\section*{Kondo pair breaking: the assumption of one rate for all energies}

Magnetic impurities lower the transition temperature of a superconductor from its clean value $T_{c0}$ to $T_c$. The M\"uller-Hartmann--Zittartz (MHZ) result describes this with a single, temperature-dependent pair-breaking energy. We examine the assumption that this one value acts on electrons of all energies.

\subsection*{Premises}

The host is an isotropic, weak-coupling BCS superconductor with a constant density of states $N_0$ per spin, volume and energy. Its pairing cutoff lies far above $k_BT_{c0}$ and the pair-breaking energy. The impurities have spin $S$ and number density $n$, and they scatter independently and elastically.

At a continuous transition the gap $\Delta$ tends to zero, so the gap equation is linear in $\Delta$. It is a sum over the Matsubara energies
\begin{equation}
\epsilon_m=(2m+1)\pi k_BT,\qquad m=0,1,2,\dots
\end{equation}
Elastic scattering renormalises each term separately, through a normal self-energy $a_m$ and a pairing self-energy with coefficient $c_m$:
\begin{equation}
\tilde\epsilon_m=\epsilon_m+a_m,\qquad
\tilde\Delta_m=\Delta+c_m\frac{\tilde\Delta_m}{\tilde\epsilon_m}.
\end{equation}
Solving gives the pair amplitude $\tilde\Delta_m/\tilde\epsilon_m=\Delta/(\epsilon_m+\Gamma_m)$. The difference $\Gamma_m=a_m-c_m$ is the pair-breaking energy, that is, $\hbar$ times the pair-breaking rate. The gap equation requires $2\pi k_BT\sum_m(\epsilon_m+\Gamma_m)^{-1}$ to equal the inverse pairing strength. Without impurities this sum is a constant minus $\ln T$, so subtracting it removes the cutoff:
\begin{equation}\label{eq:gap}
\ln\frac{T_{c0}}{T_c}=2\pi k_BT_c\sum_{m=0}^{\infty}
\left[\frac{1}{\epsilon_m}-\frac{1}{\epsilon_m+\Gamma_m}\right].
\end{equation}

As the model of Kondo scattering we take the MHZ logarithmic resonance, with the electron energy as its argument:
\begin{equation}\label{eq:rate}
\Gamma_m=\frac{n}{2\pi N_0}\,
f\!\left(\ln\frac{\epsilon_m}{\pi k_BT_K}\right),\qquad
f(y)=\frac{b^2}{b^2+y^2},\qquad b^2=\pi^2S(S+1).
\end{equation}
This also fixes our convention for the Kondo temperature $T_K$: pair breaking peaks at the energy $\pi k_BT_K$. The parameter $b$ is the half-width of the resonance on a logarithmic energy scale. Everything below holds within these premises.

\subsection*{Where the assumption enters}

The assumption is to replace every $\Gamma_m$ in Eq.~\eqref{eq:gap} by the value at $m=0$,
\begin{equation}\label{eq:mhz}
\Gamma(T)=\frac{n}{2\pi N_0}\,
\frac{\pi^2S(S+1)}{\ln^2(T/T_K)+\pi^2S(S+1)}.
\end{equation}
With $\Gamma$ independent of $m$, the sum is the series of the digamma function $\psi$, and Eq.~\eqref{eq:gap} becomes the Abrikosov--Gor'kov equation
\begin{equation}\label{eq:ag}
\ln\frac{T_{c0}}{T_c}=
\psi\!\left(\frac12+\frac{\Gamma(T_c)}{2\pi k_BT_c}\right)-\psi\!\left(\frac12\right).
\end{equation}
Equations~\eqref{eq:mhz} and \eqref{eq:ag} are the MHZ result. To first order in $n$, with $\psi'(1/2)=\pi^2/2$, they give
\begin{equation}\label{eq:slope0}
k_B(T_{c0}-T_c)=\frac{n}{8N_0}\,f(x),\qquad x=\ln\frac{T_{c0}}{T_K}.
\end{equation}
The initial depression is therefore largest at $T_K=T_{c0}$, where $f=1$.

The same equations define a concentration $n(T)$ below which the normal state at temperature $T$ is unstable to pairing. For $T_K\ll T_{c0}$, cooling towards $T_K$ strengthens the pair breaking, and $n(T)$ can fall as $T$ falls. With assumed values $S=2.5$ and $T_K/T_{c0}=10^{-4}$, the ratio $n(T_{c0}/10)/n(T_{c0}/100)$ is $1.22$. For a concentration between these two, the one-rate equations \eqref{eq:mhz} and \eqref{eq:ag} therefore make the normal state stable at $T_{c0}$, unstable to pairing at $T_{c0}/10$ and stable again at $T_{c0}/100$. This is the re-entrance of the MHZ result.

\subsection*{Dropping the assumption}

We now keep each $\Gamma_m$. To first order in $n$, the bracket in Eq.~\eqref{eq:gap} is $\Gamma_m/\epsilon_m^2$, evaluated at $T_{c0}$, and the left side is $(T_{c0}-T_c)/T_{c0}$. The argument of $f$ in Eq.~\eqref{eq:rate} is $x+u_m$, with $u_m=\ln(2m+1)$. Hence
\begin{equation}\label{eq:slope}
k_B(T_{c0}-T_c)=\frac{n}{8N_0}\,F(x),\qquad
F(x)=\sum_{m=0}^{\infty}w_m\,f(x+u_m),\qquad
w_m=\frac{8}{\pi^2(2m+1)^2}.
\end{equation}
The weights $w_m$ add up to one, so $F$ is an average of the resonance over the energies that take part in pairing. The lowest energy carries $81.1$\,\% of the weight. The MHZ assumption gives its rate to the remaining $18.9$\,\% as well.

The average can be expressed through the moments $\mu_k=\sum_m w_mu_m^k$. These follow from
\begin{equation}
\lambda(s)=\sum_{m=0}^{\infty}(2m+1)^{-s}=(1-2^{-s})\,\zeta(s),
\end{equation}
where $\zeta$ is the Riemann zeta function. Each derivative with respect to $s$ brings down a factor $-u_m$, so $\mu_k=(-1)^k\lambda^{(k)}(2)/\lambda(2)$. The mean and the variance are
\begin{equation}
\mu_1=-\frac{\zeta'(2)}{\zeta(2)}-\frac{\ln 2}{3}=0.339,
\end{equation}
\begin{equation}
\sigma^2=\mu_2-\mu_1^2=(\ln\zeta)''(2)-\frac49\ln^2 2=0.671.
\end{equation}
We also need $\mu_2=0.786$ and $\mu_4=9.73$.

For $T_K$ near $T_{c0}$, the variable $x$ is at most of order one, and we expand in $1/b^2$. The identity
\begin{equation}
f(y)=1-\frac{y^2}{b^2}+r(y),\qquad
r(y)=\frac{y^4}{b^2(b^2+y^2)},
\end{equation}
separates the leading term from a remainder that obeys $0\le r(y)\le y^4/b^4$. Averaging it at $y=x+u_m$ and subtracting $f(x)$ gives the first correction:
\begin{equation}\label{eq:corr}
F(x)-f(x)=-\frac{2\mu_1x+\mu_2}{b^2}+R(x),\qquad
R(x)=\sum_{m=0}^{\infty}w_m\,r(x+u_m)-r(x).
\end{equation}
At fixed $x$ the remainder $R$ is of order $1/b^4$. At $T_K=T_{c0}$ it is bounded by
\begin{equation}\label{eq:bound}
0<R(0)<\frac{\mu_4}{b^4}.
\end{equation}
At that point $F(0)<f(0)$: the lowest energy sits on the peak of the resonance, and every higher energy breaks pairs less strongly than the MHZ formula supposes.

Completing the square shows two separate effects:
\begin{equation}
F(x)=1-\frac{(x+\mu_1)^2+\sigma^2}{b^2}+O(b^{-4}).
\end{equation}
To this order, the mean $\mu_1$ moves the largest depression from $T_K=T_{c0}$ to $T_K=e^{\mu_1}T_{c0}=1.40\,T_{c0}$, whatever the spin. Rescaling $T_K$ shifts $x$ by a constant, so a different convention for $T_K$ can absorb this effect. The variance lowers the largest depression by the fraction $\sigma^2/b^2$, and no rescaling of $T_K$ can absorb that.

\subsection*{Size in a model metal line}

We represent a line of a dilute alloy of the Zn--Mn kind by a model with the assumed parameters $T_{c0}=1$~K, $T_K=1$~K, $S=2.5$ and $N_0=10^{22}$~eV$^{-1}$\,cm$^{-3}$. The results belong to this model, not to the real alloy. Here $b^2=86.4$, and the variance lowers the peak by $\sigma^2/b^2=0.78$\,\% to leading order.

The table compares the first correction with the full sum of Eq.~\eqref{eq:slope}, for the assumed $T_K$ and for half and twice that value. The last two columns are percentages of $n/(8N_0)$.

\begin{center}
\begin{tabular}{cccc}
\hline
$T_K/T_{c0}$ & $f(x)$ & $-(2\mu_1x+\mu_2)/b^2$ (\%) & $F-f$, full sum (\%)\\
\hline
$1/2$ & $0.9945$ & $-1.45$ & $-1.26$\\
$1$ & $1.0000$ & $-0.91$ & $-0.81$\\
$2$ & $0.9945$ & $-0.37$ & $-0.32$\\
\hline
\end{tabular}
\end{center}

In the middle row the two columns differ by $0.10$ percentage points, within the bound of $0.13$ points from Eq.~\eqref{eq:bound}. For $n=10^{17}$~cm$^{-3}$, and to first order in $n$, the MHZ formula gives a depression of $14.51$~mK. The energy-resolved sum gives $14.39$~mK, so $T_c$ lies higher by $0.12$~mK.

How does dropping the assumption change the dependence of the initial depression on $T_K$? The plot shows the depression in units of $n/(8N_0)$, at fixed $T_{c0}=1$~K and $S=2.5$, for the MHZ formula, the full sum and the MHZ formula with its first correction. The MHZ curve peaks at $T_K=T_{c0}$, while the full sum, which the first correction follows closely, has a lower maximum near $e^{\mu_1}T_{c0}=1.40$~K.

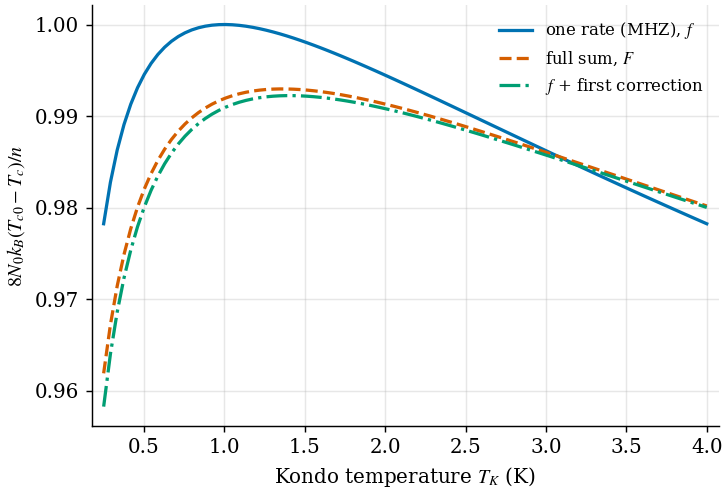

Beyond first order in $n$, we solve Eqs.~\eqref{eq:gap} and \eqref{eq:rate} numerically for the concentration that halves the transition temperature. It exceeds the MHZ value from Eq.~\eqref{eq:ag} by $0.53$\,\%.

A smaller spin narrows the resonance and, at $T_K=T_{c0}$, enlarges the correction. For an assumed $S=0.5$ at $T_K=T_{c0}$, the first correction is $-10.6$\,\%. The bound in Eq.~\eqref{eq:bound} then exceeds the magnitude of this term, so we use the full sum, which gives $-5.37$\,\%. For the model line with $S=2.5$ and $T_K=T_{c0}$, the assumption of one rate for all energies changes both the initial depression and the concentration that halves $T_c$ by less than one percent.